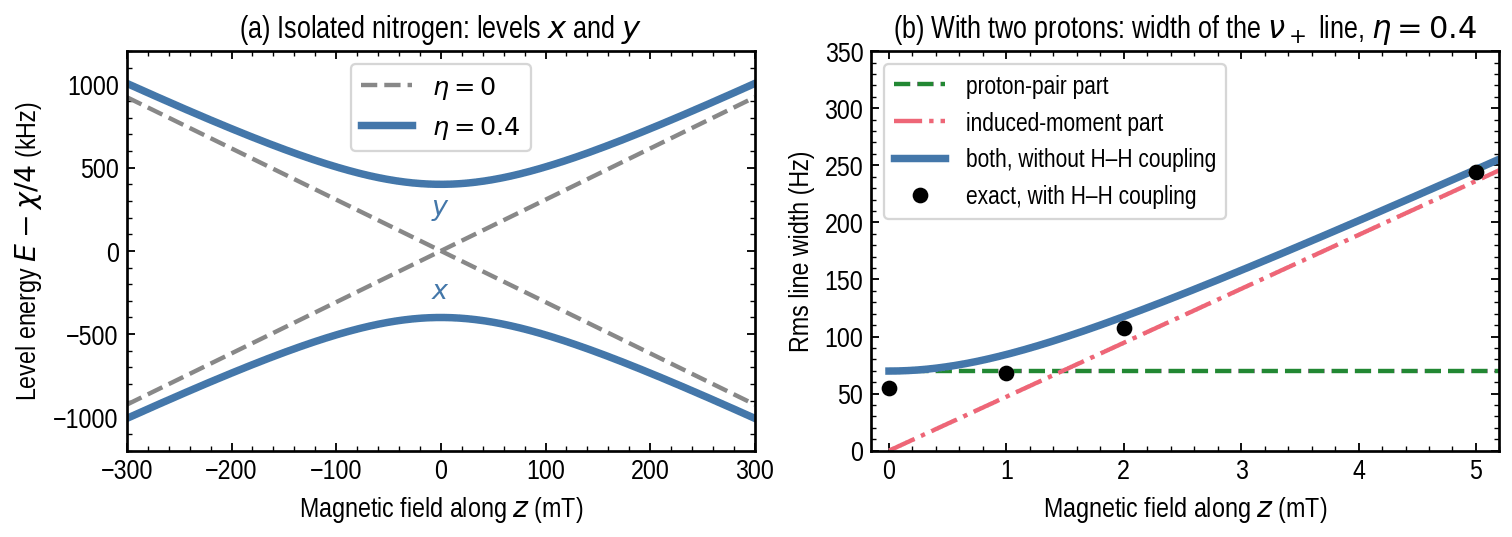

**Problem.** The sheet shows a calculated model: one $^{14}$N in a planar NH$_2$ group, with quadrupole coupling $\chi=4$ MHz, asymmetry $\eta$ and gradient axis $z$ normal to the plane. The $\nu_+$ line joins levels $z$ and $y$. Find the N–H dipolar constant $d$, then predict how the crossover in (b) moves if $d$ is halved with the geometry's angles unchanged.

**1. Dashed lines in (a): the full moment.** At $\eta=0$ the levels have $|\langle I_z\rangle|=1$. Their slope is about $920/300=3.07$ kHz/mT.

**2. Solid curves in (a): the induced moment.** The moment is now the solid slope divided by the dashed slope: zero at the centre, growing with field. With $\nu_z$ the nitrogen Larmor frequency and $\nu_0\approx800$ kHz the gap at zero field,

$$|\langle I_z\rangle_y|\simeq\frac{2\nu_z}{\nu_0}.$$

At 5 mT, $\nu_z\approx15.4$ kHz, so the moment is 0.0385.

**3. Salmon line in (b): the coupling.** Level $z$ has no moment along this field, so only $y$ contributes. The two protons have total projection $M=1,0,0,-1$, with rms $1/\sqrt2$. Reading 235 Hz at 5 mT gives

$$d\approx\frac{\sqrt2\times0.235\ \text{kHz}}{0.0385}\approx8.6\ \text{kHz}.$$

**4. Green line: the crossover.** This part needs no field. It comes from second-order terms containing both protons, so it scales as $d^2$; the salmon line scales as $d$. Halving $d$ divides green by four and salmon by two. Read the field where they cross: the new crossover lies at half that value. Weaker coupling gives a narrower line, but one whose width a smaller stray field can dominate.

**5. Black points: the protons' mutual coupling.** Step 4 omits it. At zero field it removes about a fifth of the width, because it suppresses the parts of the second-order term that join proton states of different energy. Compare the 1 mT point with the green line: the induced moment has not yet made up for this narrowing. By 5 mT the point has almost rejoined the blue curve, where the induced moment sets the width.